# Crystallised fraction of CoFeB nucleated at the MgO interface

## Problem

A model boron-rich CoFeB film of thickness $d$ = 3 nm lies on MgO and is amorphous at time $t=0$. The height $z$ is measured from the MgO interface ($z=0$) into the film, so the top plane is $z=d$. The film is annealed at constant temperature under the following premises.

- Point nuclei sit on the MgO interface at random: their positions are independent and uniformly distributed. Their assumed number per area is $N$ = 10¹² $\mathrm{cm^{-2}}$, and all are present at $t=0$.
- Each nucleus grows as a hemisphere with an assumed constant front speed $v$ = 0.01 nm/s, equal in all directions. The boron content enters the model through this speed.
- No other nuclei form, either inside the film or at its top plane. The top plane does not change the front speed. Growth stops where two crystals meet, and the volume change on crystallisation is set to zero.
- The film is laterally so large that its edges play no part.

Find

1. the crystalline fraction at the MgO interface, at mid-height and at the top plane after $t_1$ = 200 s and after $t_2$ = 600 s;
2. the crystalline fraction of the whole film at both times;
3. the time at which the top plane reaches a crystalline fraction $f$ = 0.95, and its delay behind the interface plane at the same fraction.

## Solution: the formulas

Let $X(z,t)$ be the crystalline area fraction of the plane at height $z$. Then

$$
X(z,t)=\begin{cases}1-\exp\!\left[-\pi N\,(v^2t^2-z^2)\right], & 0\le z<vt,\\[2pt] 0, & z\ge vt,\end{cases}
\qquad 0\le z\le d .
$$

With $h=\min(vt,d)$, the volume fraction of the whole film is, for $t>0$,

$$
\bar X(t)=\frac{h}{d}\left[1-e^{-\pi N v^2t^2}\,S(\pi N h^2)\right],
\qquad
S(u)=\sum_{k=0}^{\infty}\frac{u^k}{k!\,(2k+1)} .
$$

The plane at height $z$ reaches the fraction $f$, with $0<f<1$, at the time

$$
t_f(z)=\frac{\sqrt{z^2+L_f^2}}{v},
\qquad
L_f=\sqrt{\frac{-\ln(1-f)}{\pi N}} .
$$

## Proof

### Step 1: a point is crystalline when a nucleus lies within $vt$

Let $P$ be a point of the film, $Q$ the nucleus nearest to it, and $\ell=|QP|$ their distance. The claim is that $P$ crystallises at the time $\ell/v$, even though crystals block one another.

No crystal can arrive earlier. A front that starts at a nucleus must cover at least the straight distance to $P$, and that distance is at least $\ell$.

The crystal from $Q$ is also not held up. Take any point $S$ on the segment $QP$ and any other nucleus $Q'$. The triangle inequality gives

$$
|Q'S|\;\ge\;|Q'P|-|SP|\;\ge\;|QP|-|SP|\;=\;|QS| .
$$

No other front therefore reaches $S$ before the front from $Q$. This holds along the whole segment. The segment lies inside the film, because a flat slab is convex. The front from $Q$ thus arrives at $P$ at the time $\ell/v$.

Hence $P$ is crystalline at time $t$ if at least one nucleus lies within the distance $vt$ of it, and amorphous otherwise.

### Step 2: the capture disc

Let $P$ have height $z$, and let a nucleus on the interface have the lateral distance $\rho$ from the foot of the perpendicular through $P$. Their separation is $\sqrt{\rho^2+z^2}$. The condition $\sqrt{\rho^2+z^2}\le vt$ becomes

$$
\rho^2\le v^2t^2-z^2 .
$$

For $z>vt$ no nucleus can satisfy it, so $X=0$. For $z<vt$ the nuclei that can have reached $P$ lie in a disc of area

$$
a(z,t)=\pi\,(v^2t^2-z^2) .
$$

At $z=vt$ the disc has shrunk to a point, which holds a nucleus with probability zero. This joins the two cases of the formula continuously.

### Step 3: the probability of an empty disc

Place $n=NA$ nuclei independently and uniformly on an interface area $A$ that contains the disc. One nucleus misses the disc with probability $1-a/A$. All of them miss it with probability

$$
\left(1-\frac{a}{A}\right)^{n}=\left(1-\frac{Na}{n}\right)^{n}\;\longrightarrow\; e^{-Na}
\qquad (n\to\infty,\ N\ \text{fixed}).
$$

This is the probability that $P$ is still amorphous. It is the same for every point at height $z$, so it equals the expected amorphous area fraction of that plane. In the limit of a large area, points with non-overlapping capture discs are independent. The variance of the area fraction then tends to zero, and the expected value becomes the fraction of the plane. Subtracting from 1 and inserting $a(z,t)$ gives the formula for $X(z,t)$.

### Step 4: the film average

Planes above $h$ contribute nothing. Averaging over the thickness gives

$$
\bar X=\frac1d\int_0^{h}\left[1-e^{-\pi N(v^2t^2-z^2)}\right]dz
=\frac{h}{d}-\frac{e^{-\pi N v^2t^2}}{d}\int_0^{h}e^{\pi N z^2}\,dz .
$$

Expanding the last exponential and integrating term by term yields

$$
\int_0^h e^{\pi N z^2}dz=\sum_{k=0}^{\infty}\frac{(\pi N)^k\,h^{2k+1}}{k!\,(2k+1)}=h\,S(\pi N h^2),
$$

which proves the formula for $\bar X$.

The first order in $N$ provides a check. For $vt\le d$ the crystalline volume per area is then

$$
\int_0^{vt}\pi N(v^2t^2-z^2)\,dz=N\,\frac{2\pi}{3}(vt)^3 ,
$$

the number of nuclei per area times the volume of one hemisphere.

### Step 5: the time to a given fraction

Setting $X(z,t)=f$ gives $\pi N(v^2t^2-z^2)=-\ln(1-f)$, or $v^2t^2=z^2+L_f^2$. The positive root is $t_f(z)$.

## Numbers

### Common quantities

The density in units that suit the film is

$$
\pi N=\pi\times N\,[\mathrm{cm^{-2}}]\times 10^{-14}\ \mathrm{cm^2/nm^2},
$$

which gives $\pi N$ = 0.0314 $\mathrm{nm^{-2}}$.

The front radii are

- $vt_1$ = (0.01 nm/s)(200 s) = 2 nm;
- $vt_2$ = (0.01 nm/s)(600 s) = 6 nm.

The front is slow in the sense that $vt_1<d$: after $t_1$ it has passed mid-height but has not reached the top plane. After $t_2$ it has.

### Part 1: fractions at three heights

For the interface plane after $t_1$, the exponent is

$\pi N v^2t_1^2$ = (0.0314 $\mathrm{nm^{-2}}$)(2 nm)² = 0.126,

so $X(0,t_1)=1-e^{-\pi N v^2t_1^2}$ = 0.118.

For the top plane after $t_2$, the exponent is

$\pi N(v^2t_2^2-d^2)$ = (0.0314 $\mathrm{nm^{-2}}$)(36 nm² − 9 nm²) = 0.848,

so $X(d,t_2)$ = 0.572. The other entries follow in the same way.

| Height $z$ | $X$ after 200 s | $X$ after 600 s |
|---|---:|---:|
| 0 (MgO interface) | 0.118 | 0.677 |
| 1.50 nm (mid-height) | 0.0535 | 0.654 |
| 3 nm (top plane) | 0 | 0.572 |

Once $vt\ge d$, the amorphous fractions of the top and interface planes have a ratio that no longer depends on time:

$$
\frac{1-X(d,t)}{1-X(0,t)}=e^{\pi N d^2} .
$$

Here the ratio is 1.33. The amorphous remainder is larger at the top by this factor, although both remainders decay to zero.

### Part 2: fraction of the whole film

After $t_1$ the front has not crossed the film, so $h=vt_1$. The series gives $S(\pi N h^2)$ = 1.044, and

$$
\bar X(t_1)=\frac{vt_1}{d}\left[1-e^{-\pi N v^2t_1^2}S(\pi N v^2t_1^2)\right]
$$

has the value 0.0531. The prefactor $vt_1/d$ = 0.667 is the part of the thickness that any crystal can have reached.

After $t_2$ the front has crossed the film, so $h=d$ and the prefactor is 1. With $S(\pi N d^2)$ = 1.103,

$$
\bar X(t_2)=1-e^{-\pi N v^2t_2^2}S(\pi N d^2)
$$

has the value 0.644.

### Part 3: time for the top plane

For $f$ = 0.95 the length $L_f$ is

$L_f=\sqrt{-\ln(1-f)/(\pi N)}$ = 9.77 nm.

The top plane reaches this fraction at

$t_f(d)=\sqrt{d^2+L_f^2}\,/v$ = (10.2 nm)/(0.01 nm/s) = 1022 s.

The interface plane reaches it at

$t_f(0)=L_f/v$ = 976.5 s.

The delay is

$$
t_f(d)-t_f(0)=\frac{\sqrt{d^2+L_f^2}-L_f}{v}=\frac{d^2}{v\left(\sqrt{d^2+L_f^2}+L_f\right)},
$$

which equals 45.0 s. The first crystal arrives at the top plane no earlier than $d/v$ = 300 s. The delay at the fraction $f$ is smaller than this initial delay, because $L_f>0$ makes the bracket in the last denominator larger than $d$. The top plane thus starts late and catches up.

The curve of the top plane leaves zero only at 300 s, and its horizontal distance from the curve of the interface plane then shrinks steadily. Plotted are $X(d,t)$ and $X(0,t)$ against the annealing time for $N$ = 10¹² $\mathrm{cm^{-2}}$, $v$ = 0.01 nm/s and $d$ = 3 nm. Along the horizontal line at $f$ = 0.95, the gap between the curves is the delay of 45.0 s.

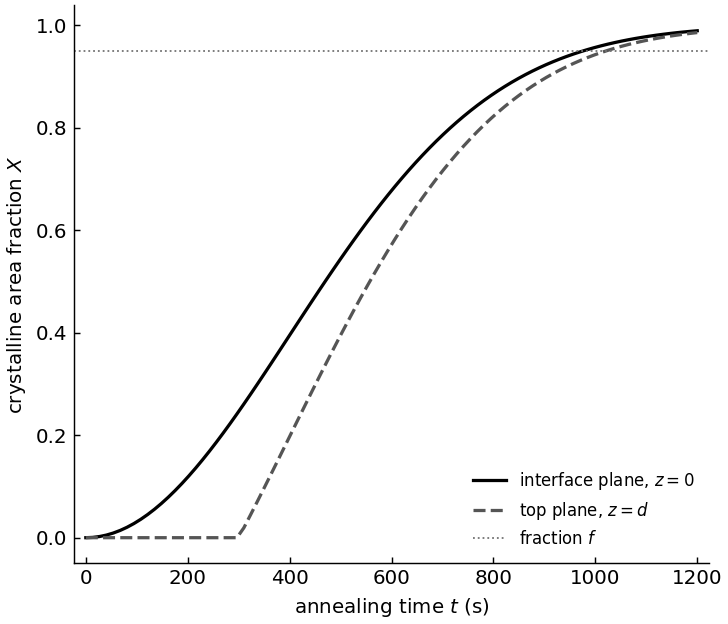

Since $X$ does not increase with $z$, every plane below the top has at least the fraction $f$ at the time $t_f(d)$. The time found for the top plane therefore also secures this fraction for the film as a whole.

At fixed $N$, $d$ and $f$, both $t_f(d)$ and the delay are proportional to $1/v$. Halving the front speed doubles both times, while the fractions reached at a given front radius $vt$ stay the same.

**Answer.** In this model the film is crystalline to the fraction 0.0531 after 200 s and 0.644 after 600 s. Its top plane reaches the fraction 0.95 after 1022 s, 45.0 s later than the MgO interface plane.